# How far does a fast particle fly? The stopping distance beyond Stokes drag

A sphere of diameter $d$ and density $\rho_p$ is launched at speed $v_0$ into still gas of density $\rho_g$ and viscosity $\mu$. This guide derives the distance it covers before its motion dies out:

$$
S=\frac{\rho_p d}{\rho_g}\left[R^{1/3}-\sqrt6\,\arctan\!\left(\frac{R^{1/3}}{\sqrt6}\right)\right],\qquad R=\frac{\rho_g v_0 d}{\mu}.
$$

At each **Predict** prompt, cover the lines below it and write down your own next step before reading on.

## 1. Premises and conventions

The derivation uses these premises:

1. The particle is a rigid sphere that moves along a straight line, with position $x$ and speed $v=dx/dt$. It starts at $x=0$ at time $t=0$.
2. The gas is at rest far from the sphere, unbounded, and of constant density and viscosity.
3. Drag is the sole force. Gravity, slip at the surface, and forces that depend on the acceleration or on the earlier motion are left out.
4. At each instant the drag has the value that belongs to steady motion at the current speed.

The Reynolds number is built with the diameter and the gas density:

$$
\mathrm{Re}=\frac{\rho_g v d}{\mu}.
$$

It falls during the flight, starting from $R$. The drag coefficient $C_D$ is defined with the frontal area $\pi d^2/4$ and the dynamic pressure $\rho_g v^2/2$, so the drag force has magnitude

$$
F=C_D\,\frac{\pi d^2}{4}\,\frac{\rho_g v^2}{2}=\frac{\pi}{8}\,C_D\,\rho_g d^2v^2 .
$$

The last premise is the drag law, adopted for $0<\mathrm{Re}\le R$:

$$
C_D=\frac{24}{\mathrm{Re}}\left(1+\frac{\mathrm{Re}^{2/3}}{6}\right).
$$

## 2. Bring the force into a familiar form

**Predict.** Insert the drag law into $F$. Which power of $v$ stands in front of the bracket?

The factor $1/\mathrm{Re}=\mu/(\rho_g v d)$ cancels one power of $v$, one power of $d$ and the gas density:

$$
F=\frac{\pi}{8}\,\frac{24\mu}{\rho_g v d}\,\rho_g d^2v^2\left(1+\frac{\mathrm{Re}^{2/3}}{6}\right)
=3\pi\mu d\,v\left(1+\frac{\mathrm{Re}^{2/3}}{6}\right).
$$

The prefactor $3\pi\mu d v$ is Stokes drag. The bracket is the factor by which the adopted law exceeds it. This factor tends to 1 as $\mathrm{Re}\to0$ and grows with speed.

## 3. Write the equation of motion

The mass of the sphere is $m=\pi\rho_p d^3/6$. Newton's second law, with the drag opposing the motion, reads

$$
\frac{\pi}{6}\rho_p d^3\,\frac{dv}{dt}=-3\pi\mu d\,v\left(1+\frac{\mathrm{Re}^{2/3}}{6}\right).
$$

Dividing by the mass leaves one time constant:

$$
\frac{dv}{dt}=-\frac{v}{\tau}\left(1+\frac{\mathrm{Re}^{2/3}}{6}\right),\qquad
\tau=\frac{\rho_p d^2}{18\mu}.
$$

**Predict.** The question asks for a distance, and time does not appear explicitly on the right. How can you remove $t$?

By the chain rule, $dv/dt=(dv/dx)(dx/dt)=v\,dv/dx$. While $v>0$, the common factor $v$ can be divided out:

$$
\frac{dv}{dx}=-\frac1\tau\left(1+\frac{\mathrm{Re}^{2/3}}{6}\right).
$$

Section 6 proves that $v$ stays positive at every finite time, which justifies the division throughout the flight.

## 4. Use the Reynolds number as the variable

The speed still appears both as $v$ and inside $\mathrm{Re}$. Since $\mathrm{Re}$ is proportional to $v$, one variable suffices.

**Predict.** Multiply the last equation by $\rho_g d/\mu$. Does the viscosity survive in the prefactor?

The prefactor becomes

$$
\frac{\rho_g d}{\mu\tau}=\frac{\rho_g d}{\mu}\,\frac{18\mu}{\rho_p d^2}=\frac{18\rho_g}{\rho_p d},
$$

so the viscosity cancels there:

$$
\frac{d\,\mathrm{Re}}{dx}=-\frac{18\rho_g}{\rho_p d}\left(1+\frac{\mathrm{Re}^{2/3}}{6}\right).
$$

Viscosity now enters through the starting value $R$. The equation also supplies a natural length,

$$
\Lambda=\frac{\rho_p d}{\rho_g}.
$$

Separate the variables. As the sphere moves from $0$ to $x$, its Reynolds number falls from $R$ to $\mathrm{Re}$. Exchanging the integration limits absorbs the minus sign:

$$
x=\frac{\Lambda}{18}\int_{\mathrm{Re}}^{R}\frac{dy}{1+y^{2/3}/6}.
$$

Here $y$ is the integration variable. The integrand is continuous down to $y=0$, where it equals 1. The integral therefore stays finite as $\mathrm{Re}\to0$, and the total distance is

$$
S=\frac{\Lambda}{18}\int_0^R\frac{dy}{1+y^{2/3}/6}.
$$

## 5. Evaluate the integral

**Predict.** Which substitution turns the fractional power into an ordinary square?

Set $y=u^3$ with $u\ge0$. This map is increasing, $dy=3u^2\,du$ and $y^{2/3}=u^2$. The upper limit becomes $R^{1/3}$, so

$$
\int_0^R\frac{dy}{1+y^{2/3}/6}
=\int_0^{R^{1/3}}\frac{3u^2}{1+u^2/6}\,du
=18\int_0^{R^{1/3}}\frac{u^2}{6+u^2}\,du .
$$

**Predict.** Numerator and denominator have the same degree. What should you do before integrating?

Divide the polynomials by adding and subtracting 6 in the numerator:

$$
\frac{u^2}{6+u^2}=1-\frac{6}{6+u^2}.
$$

The first term integrates to $u$. For the second, the standard integral with $a=\sqrt6$ is

$$
\int\frac{du}{a^2+u^2}=\frac1a\arctan\frac ua ,
$$

which gives $6/\sqrt6=\sqrt6$ in front of the arctangent. Both terms vanish at $u=0$. Hence

$$
\int_0^R\frac{dy}{1+y^{2/3}/6}
=18\left[R^{1/3}-\sqrt6\arctan\!\left(\frac{R^{1/3}}{\sqrt6}\right)\right].
$$

The factor 18 cancels the one in the denominator of $\Lambda/18$. With the abbreviation

$$
G(y)=y^{1/3}-\sqrt6\arctan\!\left(\frac{y^{1/3}}{\sqrt6}\right),
$$

the result is

$$
\boxed{S=\Lambda\,G(R)=\frac{\rho_p d}{\rho_g}\left[R^{1/3}-\sqrt6\arctan\!\left(\frac{R^{1/3}}{\sqrt6}\right)\right]}
$$

The same integral with lower limit $\mathrm{Re}$ gives the position at any stage of the flight:

$$
x=\Lambda\left[G(R)-G(\mathrm{Re})\right].
$$

## 6. Does the sphere actually stop?

The formula for $S$ assumes that $\mathrm{Re}$ approaches zero. This has to be shown from the equation in time.

**Predict.** Will the speed reach zero at a finite time, or approach it without end?

Multiplying the equation for $dv/dt$ by $\rho_g d/\mu$ gives

$$
\frac{d\,\mathrm{Re}}{dt}=-\frac{\mathrm{Re}}{\tau}\left(1+\frac{\mathrm{Re}^{2/3}}6\right).
$$

Let $q=\mathrm{Re}^{2/3}$, with starting value $Q=R^{2/3}$. Then $dq/dt=\tfrac23\mathrm{Re}^{-1/3}\,d\,\mathrm{Re}/dt$, and therefore

$$
\frac{dq}{dt}=-\frac{2}{3\tau}\,q\left(1+\frac q6\right).
$$

Separation calls for partial fractions:

$$
\frac{1}{q(1+q/6)}=\frac{6}{q(q+6)}=\frac1q-\frac1{q+6}.
$$

Integrating from $Q$ to $q$ yields

$$
\ln\frac{q}{q+6}-\ln\frac{Q}{Q+6}=-\frac{2t}{3\tau}.
$$

Exponentiate and solve for $q$:

$$
q(t)=\frac{6Q\,e^{-2t/(3\tau)}}{Q+6-Q\,e^{-2t/(3\tau)}} .
$$

For $t\ge0$ the exponential lies between 0 and 1, so the denominator is at least 6. Thus $q$ is positive at every finite time and tends to zero as $t\to\infty$. The speed, recovered from

$$
v(t)=v_0\left(\frac{q(t)}{Q}\right)^{3/2},
$$

behaves in the same way. The sphere approaches its resting point without reaching it in finite time, and $S$ is the limit of $x(t)$ as $t\to\infty$. This also settles the division by $v$ in Section 3.

**Predict.** What does the decay look like once $t$ is much larger than $\tau$?

The exponential in the denominator then drops out, leaving $q/Q\to e^{-2t/(3\tau)}/(1+Q/6)$ to leading order. Raising this to the power $3/2$ gives

$$
v(t)\to v_0\left(1+\frac{R^{2/3}}6\right)^{-3/2}e^{-t/\tau}.
$$

The late decay has the time constant $\tau$ of Stokes drag. The fast early phase leaves its mark as a reduced amplitude.

## 7. Interrogate the formula

### Slow launch

**Predict.** As $R\to0$, the two terms in the bracket nearly cancel. To which order must you expand the arctangent?

With $\arctan z=z-z^3/3+z^5/5-\dots$ and $z=R^{1/3}/\sqrt6$, the linear terms cancel. The cubic term gives the leading result, and the fifth-order term gives its first correction:

$$
G(R)=\frac{R}{18}-\frac{R^{5/3}}{180}+\dots
$$

Multiplication by $\Lambda$, together with $\Lambda R/18=\rho_p d^2v_0/(18\mu)=\tau v_0$, produces

$$
S=\tau v_0\left(1-\frac{R^{2/3}}{10}+\dots\right).
$$

The leading term is the Stokes stopping distance $\tau v_0$.

### A tempting shortcut

**Predict.** The initial drag exceeds Stokes drag by the factor $1+R^{2/3}/6$. Can you obtain $S$ by dividing $\tau v_0$ by this factor?

This would hold the factor at its launch value, although it falls towards 1 during the flight. In the integral for $S$, the integrand decreases from 1 at $y=0$ to $1/(1+R^{2/3}/6)$ at $y=R$. Replacing it by each of these end values gives two bounds for $R>0$:

$$
\frac{\tau v_0}{1+R^{2/3}/6}<S<\tau v_0 .
$$

The shortcut is therefore a lower bound, and the Stokes distance is an upper bound.

### A faster launch

**Predict.** If the launch speed doubles, does the distance double?

Differentiate the integral for $S$ with respect to its upper limit and use $dR/dv_0=\rho_g d/\mu$:

$$
\frac{dS}{dv_0}=\frac{\tau}{1+R^{2/3}/6}.
$$

This slope falls as $v_0$ rises. The second half of the doubled speed thus adds less distance than the first half, and $S(2v_0)<2S(v_0)$.

If the drag law is extended mathematically to $R\to\infty$, the arctangent tends to $\pi/2$ and

$$
G(R)-R^{1/3}\to-\frac{\sqrt6\,\pi}{2}.
$$

The leading growth of $S$ is then as $v_0^{1/3}$, in contrast to the linear growth at small $R$.

## 8. Numerical illustration: a chip thrown out by a dicing blade

A silicon chip leaves the cut during wafer dicing and enters air. The model replaces it by a sphere and the air by a uniform gas at rest. The size and speed are given; the densities and the viscosity are assumed parameters of the model.

| Quantity | Value | Status |
|---|---:|---|
| Diameter $d$ | 50 µm | given |
| Launch speed $v_0$ | 10 m/s | given |
| Particle density $\rho_p$ | 2300 kg/m³ | assumed |
| Gas density $\rho_g$ | 1.2 kg/m³ | assumed |
| Gas viscosity $\mu$ | 1.8 × 10⁻⁵ Pa s | assumed |

**Predict.** Which two quantities do you need before using the boxed formula?

They are the initial Reynolds number and the natural length:

- $R=\rho_g v_0d/\mu$ = 33.3
- $\Lambda=\rho_p d/\rho_g$ = 9.58 cm

The cube root is $R^{1/3}$ = 3.218, and the arctangent term $\sqrt6\arctan(R^{1/3}/\sqrt6)$ is 2.254. Their difference is $G(R)$ = 0.964, so the stopping distance is

**$S$ = 9.24 cm.**

For comparison, the time constant is $\tau$ = 17.7 ms, and the Stokes distance is $\tau v_0$ = 17.7 cm. The ratio $S/(\tau v_0)$ is 0.521. The shortcut of Section 7 gives 6.51 cm, below $S$ as the bounds require.

The plot below shows these three distances against the launch speed, with the diameter held at 50 µm and the densities and viscosity at their values in the table. The stopping distance $S$ bends away from the straight Stokes line as $v_0$ rises, and it stays above the shortcut. Both gaps widen with launch speed.

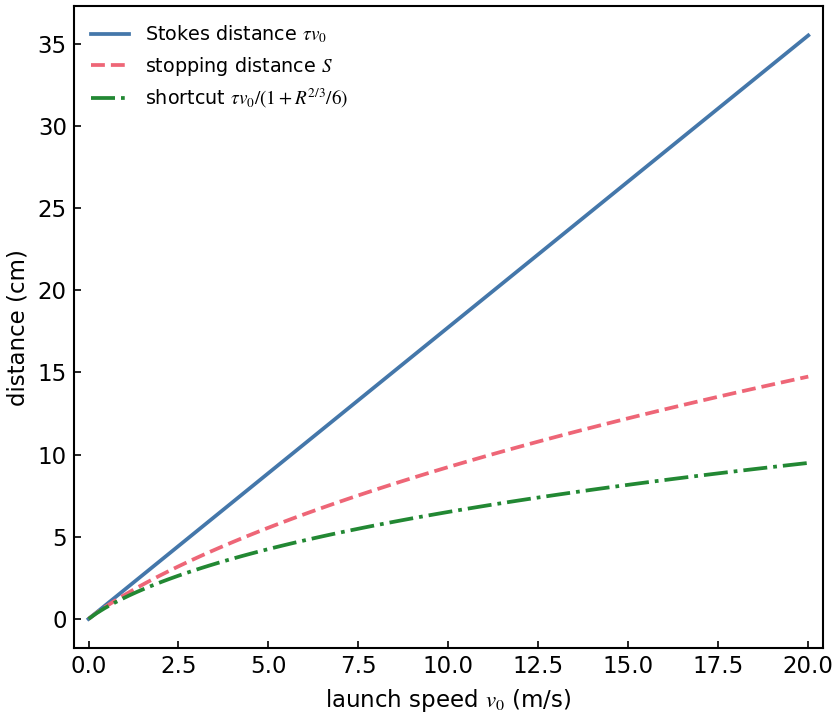

The time law shows how the flight is divided. Setting $v=v_0/10$ means $q_1=Q/10^{2/3}$, and the logarithmic relation of Section 6 gives

$$
t_1=\frac{3\tau}{2}\ln\frac{Q(q_1+6)}{q_1(Q+6)} .
$$

For the model chip, $t_1$ = 22.6 ms. By then it has travelled $\Lambda[G(R)-G(R/10)]$ = 7.78 cm. The remaining 1.46 cm are covered at less than one tenth of the launch speed, as the sphere approaches its resting point.